WAFER COMPONENT WITH A POOLED SITE PATTERN: MARGIN COMMENTS

[1] Beside the model

The etch rate yᵢⱼ is measured on wafers i = 1, …, a at the same n sites j = 1, …, n, with a ≥ 2 and n ≥ 2. The model is

yᵢⱼ = μ + Wᵢ + bⱼ + eᵢⱼ,  Σⱼ bⱼ = 0.

The wafer effects Wᵢ have mean 0 and variance σW². The residuals eᵢⱼ have mean 0 and variance σE². All these random terms are uncorrelated with one another. The bⱼ are fixed numbers, the same on every wafer: they are the center-to-edge signature, read at the n sites. An expectation E[…] averages over the Wᵢ and eᵢⱼ and leaves the bⱼ alone.

[2] Beside "summing to zero"

This condition is a convention and costs nothing. Let the signature first be written with raw deviations βⱼ whose mean is β̄. Put bⱼ = βⱼ − β̄ and add β̄ to μ. Every yᵢⱼ keeps its value, and the new deviations sum to zero.

[3] Beside the two mean squares

Let mᵢ be the mean of wafer i over its n sites, and m the mean of all an readings. The one-way analysis, which knows wafers but not sites, forms

MSA = n Σᵢ (mᵢ − m)² / (a − 1),
MSE = Σᵢ Σⱼ (yᵢⱼ − mᵢ)² / [a(n − 1)],
V = (MSA − MSE)/n.

V is its estimate of σW². It is used here as it comes out, negative values included. The size of the signature is measured by

Sb² = Σⱼ bⱼ² / (n − 1).

[4] Beside the result

E[MSA] = σE² + nσW²
E[MSE] = σE² + Sb²
E[V] = σW² − Sb²/n

The signature raises the mean square that is subtracted and leaves the other one alone. The wafer component is therefore biased by −Sb²/n. Comments 5 to 8 prove this by expanding squares with the site labels held in place. Comments 9 to 13 prove it again by shuffling the labels and reading the bias as a covariance.

FIRST DERIVATION: EXPANDING THE SQUARES

[5] Beside "the signature cancels from the wafer means"

Average the model over the sites of wafer i. Because Σⱼ bⱼ = 0,

mᵢ = μ + Wᵢ + ēᵢ,

where ēᵢ is the mean of the n residuals on that wafer. The cancellation is complete in each data set, before any expectation is taken. It needs every wafer to be read at all n sites: if a site is missing on one wafer, the remaining bⱼ sum to minus the missing one, and the signature enters that wafer's mean whenever the missing bⱼ is not zero.

[6] Beside E[MSA]

Put zᵢ = Wᵢ + ēᵢ. These a variables have mean 0, are uncorrelated, and share the variance

τ² = σW² + σE²/n.

With z̄ as their mean, mᵢ − m = zᵢ − z̄, and

Σᵢ (zᵢ − z̄)² = Σᵢ zᵢ² − a z̄².

The first term on the right has expectation aτ². Since z̄ has variance τ²/a, the second has expectation τ². The difference is (a − 1)τ², so

E[MSA] = nτ² = σE² + nσW².

[7] Beside E[MSE]

Within a wafer the wafer effect drops out:

yᵢⱼ − mᵢ = bⱼ + dᵢⱼ,  dᵢⱼ = eᵢⱼ − ēᵢ.

Square and sum over the sites:

Σⱼ (yᵢⱼ − mᵢ)² = Σⱼ bⱼ² + 2 Σⱼ bⱼdᵢⱼ + Σⱼ dᵢⱼ².

The three terms behave differently.

First term: it is a fixed number, (n − 1)Sb².

Second term: each dᵢⱼ has mean 0 and each bⱼ is fixed, so the expectation is 0. The term itself need not vanish in a given data set. Since Σⱼ bⱼēᵢ = 0, it equals 2 Σⱼ bⱼeᵢⱼ, whose variance is 4σE² Σⱼ bⱼ².

Third term: the argument of comment 6, applied to n residuals in place of a wafer variables, gives (n − 1)σE².

The expectation for one wafer is thus (n − 1)(Sb² + σE²). Summing over a wafers and dividing by a(n − 1) gives

E[MSE] = σE² + Sb².

[8] Beside the subtraction

E[V] = [σE² + nσW² − σE² − Sb²]/n = σW² − Sb²/n.

The number of wafers has cancelled. Each further wafer brings another copy of Σⱼ bⱼ² into the numerator of MSE and another n − 1 into its denominator. For a given set of sites, a larger lot leaves the bias where it was.

SECOND DERIVATION: SHUFFLING THE LABELS

[9] Beside "the analysis does not know the sites"

Exchange two readings on one wafer. Its mean mᵢ does not change, and neither does the sum of its squared deviations from mᵢ. MSA, MSE and V therefore keep their values under any reordering of the readings within a wafer, even if each wafer is reordered differently.

So draw for each wafer a random permutation πᵢ of the labels 1, …, n. All n! orders are equally likely, and the permutations are independent of one another and of all Wᵢ and eᵢⱼ. Call the shuffled readings

uᵢⱼ = yᵢₖ with k = πᵢ(j).

Computed from u, the statistic V has the same value as from y in every realization. Its expectation can be found from the moments of u.

[10] Beside the moments of a shuffled signature

On one wafer let Bⱼ be the signature value that the shuffle places at position j. Each bₖ is equally likely to land there, so

E[Bⱼ] = 0,
Var(Bⱼ) = Σₖ bₖ²/n = (n − 1)Sb²/n.

Two different positions hold two different members of the set. There are n(n − 1) equally likely ordered pairs, and

Σ over k ≠ l of bₖbₗ = (Σₖ bₖ)² − Σₖ bₖ² = −(n − 1)Sb².

Dividing by n(n − 1) gives, for j ≠ k,

Cov(Bⱼ, Bₖ) = −Sb²/n.

This is the bias, found before any mean square has been evaluated. Its sign comes from drawing without replacement: a high value used at one position is no longer available at the others.

[11] Beside the covariance of the shuffled readings

For any given permutation the shuffled residuals still have mean 0 and variance σE² and are uncorrelated. They are also uncorrelated with the Bⱼ, because their mean is 0 whatever the permutation is. Every uᵢⱼ thus has mean μ. Its variance v, and its covariance c with another reading on the same wafer, are

v = σW² + σE² + (n − 1)Sb²/n,
c = σW² − Sb²/n.

Readings on different wafers are uncorrelated, since the permutations were drawn independently. The site signature has become part of an ordinary one-way layout whose within-wafer covariance is c.

[12] Beside "V estimates the covariance"

The covariance matrix of the n shuffled readings on a wafer is

C = (v − c)I + cJ,

where I is the unit matrix and every entry of J is 1. Choose orthonormal vectors f₁, …, fₙ with f₁ = (1, …, 1)/√n. The entries of each other fᵣ then sum to zero. Hence Jf₁ = nf₁ and Jfᵣ = 0 for r ≥ 2.

Let xᵢᵣ be the component of wafer i's readings along fᵣ. Its variance is

v + (n − 1)c for r = 1,
v − c for r ≥ 2.

The first component is xᵢ₁ = √n mᵢ, so MSA is the sample variance, with divisor a − 1, of a uncorrelated variables with common mean and variance. That sample variance is unbiased:

E[MSA] = v + (n − 1)c.

By Pythagoras, the squared deviations of wafer i from its own mean add up to the sum of xᵢᵣ² over r ≥ 2. Each of these components has mean 0, because the entries of fᵣ sum to zero. MSE is the average of a(n − 1) such squares:

E[MSE] = v − c.

Subtract and divide by n:

E[V] = c = σW² − Sb²/n.

[13] Beside the agreement of the two routes

Insert v and c into the two mean squares separately. In v − c the signature terms add up to (n − 1)Sb²/n + Sb²/n = Sb². In v + (n − 1)c they cancel. This returns E[MSE] = σE² + Sb² and E[MSA] = σE² + nσW², as in comments 6 and 7.

WHAT EACH ROUTE ASSUMES

[14] Beside the first derivation

It assumes a complete layout, with the same n sites on every wafer, and fixed deviations that sum to zero. It assumes that the wafer effects are uncorrelated with equal variance, that the residuals are uncorrelated with equal variance, and that the two kinds are uncorrelated with each other. Means and second moments suffice: no normal distribution and no full independence of the Wᵢ and eᵢⱼ was used.

[15] Beside the second derivation

It makes the same assumptions about the Wᵢ, the eᵢⱼ and the layout. It adds a random permutation for each wafer, independent of the data and of the other permutations. This is a device of the proof and asks nothing of the measurement, because V does not react to it. The route also relies on that invariance, so it applies to statistics that ignore the order of sites within a wafer. An analysis that uses the site labels, such as the one in comment 20, is outside its reach.

[16] Beside "equal residual variance"

This premise can be relaxed. Let site j have its own residual variance σⱼ², with average σ̄² over the n sites. Then nVar(ēᵢ) = σ̄², and the third term of comment 7 has expectation Σⱼ σⱼ² − σ̄² = (n − 1)σ̄². Both mean squares contain σ̄² where σE² stood, and it cancels from V. A process that is noisier at the edge than at the center has the same bias −Sb²/n.

[17] Beside "uncorrelated residuals"

This premise matters. Let any two residuals on the same wafer have covariance κ. In comment 11 the covariance c gains κ, while v stays as it was, so

E[V] = σW² + κ − Sb²/n.

A positive κ can hide the negative bias, and a negative κ deepens it.

CONSEQUENCES

[18] Beside a numerical case

Take a model etch process with one site at the center of the wafer, four at 0.5 and four at 0.9 of the wafer radius, so n = 9. Let the rate fall with the square of the relative radius ρ:

bⱼ = D(q − ρⱼ²),

where q is the mean of ρⱼ² over the sites. The assumed drop from center to edge is D = 3 Å/s. The assumed standard deviations are σW = 0.5 Å/s and σE = 0.4 Å/s. All rates below belong to this model.

Sb² = 0.987 Å²/s²
E[MSA] = 2.41 Å²/s²
E[MSE] = 1.15 Å²/s²
true σW² = 0.250 Å²/s²
bias −Sb²/n = −0.110 Å²/s²
E[V] = 0.140 Å²/s²

The pooled analysis loses 43.8 percent of the wafer component on average. With sites and σW unchanged, Sb² grows as D², and E[V] reaches zero at D = 4.53 Å/s. A steeper signature makes the expected variance estimate negative.

The expected pooled estimate E[V] is compared here with the true component σW² as the drop D varies, for the same n = 9 sites and σW = 0.5 Å/s. The two agree when the signature is flat. The gap then widens as D², until E[V] passes through zero at the marked drop.

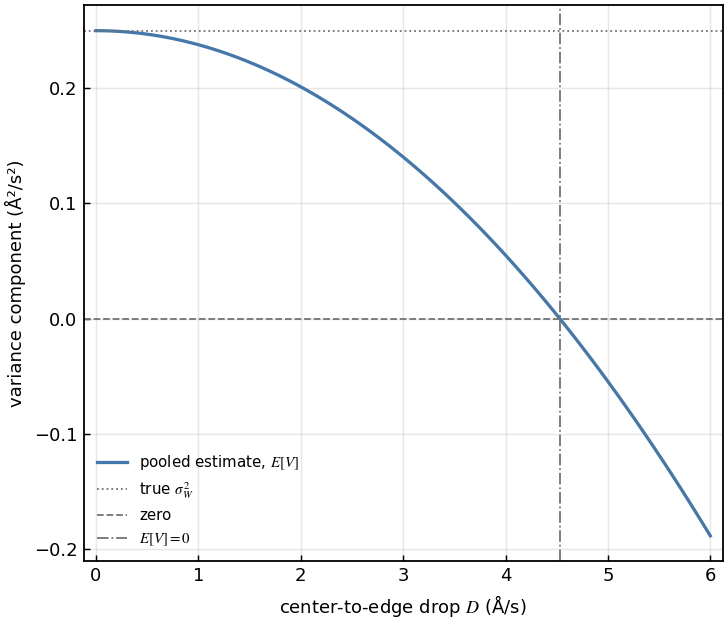

[19] Beside a negative estimate

Set σW = σE = 0. All wafers are then identical, each with the same signature. MSA is 0, MSE is Sb², and V equals −Sb²/n with no scatter at all. A negative V can thus come from the signature alone.

If negative values are replaced by zero, the estimate becomes max(0, V). It is nowhere below V, so its expectation is at least σW² − Sb²/n. In the case of identical wafers it is 0, which is the true component. The bias formula therefore belongs to V as defined in comment 3.

[20] Beside the remedy

Keep the site labels. Let tⱼ be the mean of site j over the a wafers, and form

rᵢⱼ = yᵢⱼ − mᵢ − tⱼ + m,
MSR = Σᵢ Σⱼ rᵢⱼ² / [(a − 1)(n − 1)].

The μ, Wᵢ and bⱼ all cancel from rᵢⱼ. What remains is dᵢⱼ of comment 7 minus its mean over the wafers. At a given site the dᵢⱼ are uncorrelated from wafer to wafer, with variance (n − 1)σE²/n. By the argument of comment 6, the expected sum of rᵢⱼ² over the wafers is (a − 1)(n − 1)σE²/n at each site. Summing over n sites gives

E[MSR] = σE².

Hence V₂ = (MSA − MSR)/n has expectation σW², whatever the signature is.

[21] Beside "how far apart are the two estimates?"

The difference can be read from the data. Write yᵢⱼ − mᵢ = (tⱼ − m) + rᵢⱼ. Because Σᵢ rᵢⱼ = 0 at each site, the cross term vanishes when the squares are summed. With the site mean square

MSB = a Σⱼ (tⱼ − m)² / (n − 1),

this gives

a·MSE = MSB + (a − 1)MSR,
V₂ − V = (MSE − MSR)/n = (MSB − MSR)/(an).

The pooled estimate lies below V₂ in exactly those data sets in which MSB exceeds MSR. Taking expectations, E[V₂ − V] = Sb²/n, so E[MSB] = σE² + aSb².

[22] Beside "pooling sites as random error"

The one-way formula is unbiased under a different sampling plan. Suppose that each reading on each wafer is taken at a freshly and independently drawn location, and that the signature there has mean 0 and variance σb². The site contribution then acts as further residual variance:

E[MSA] = σE² + σb² + nσW²,
E[MSE] = σE² + σb².

The subtraction removes σb² and leaves σW². With common sites the signature is missing from the wafer means, yet the formula still subtracts it. The bias comes from this mismatch between the plan and the formula.

[23] Beside the sum of the components

The pooled analysis reports MSE as its residual component. The expected total is

E[V + MSE] = σW² + σE² + (n − 1)Sb²/n = σW² + σE² + Σⱼ bⱼ²/n.

The total thus contains the mean square of the signature over the sites. The residual component receives Sb², which is more than that mean square when the signature is not flat, and the wafer component pays the difference Sb²/n.

[24] Beside "take more sites"

Keep the quadratic signature of comment 18, but place the n sites at ρⱼ² = (j − 1/2)/n, one in each of n rings of equal area. Then q = 1/2, and the sum of squares of equally spaced numbers gives

Σⱼ bⱼ² = D²(n² − 1)/(12n),
Sb² = D²(n + 1)/(12n),
bias = −D²(n + 1)/(12n²).

As n grows, Sb² tends to D²/12 and the bias tends to zero as 1/n. More sites per wafer weaken the bias in this layout, while comment 8 showed that more wafers do not. The excess Sb² in the residual component remains in both cases.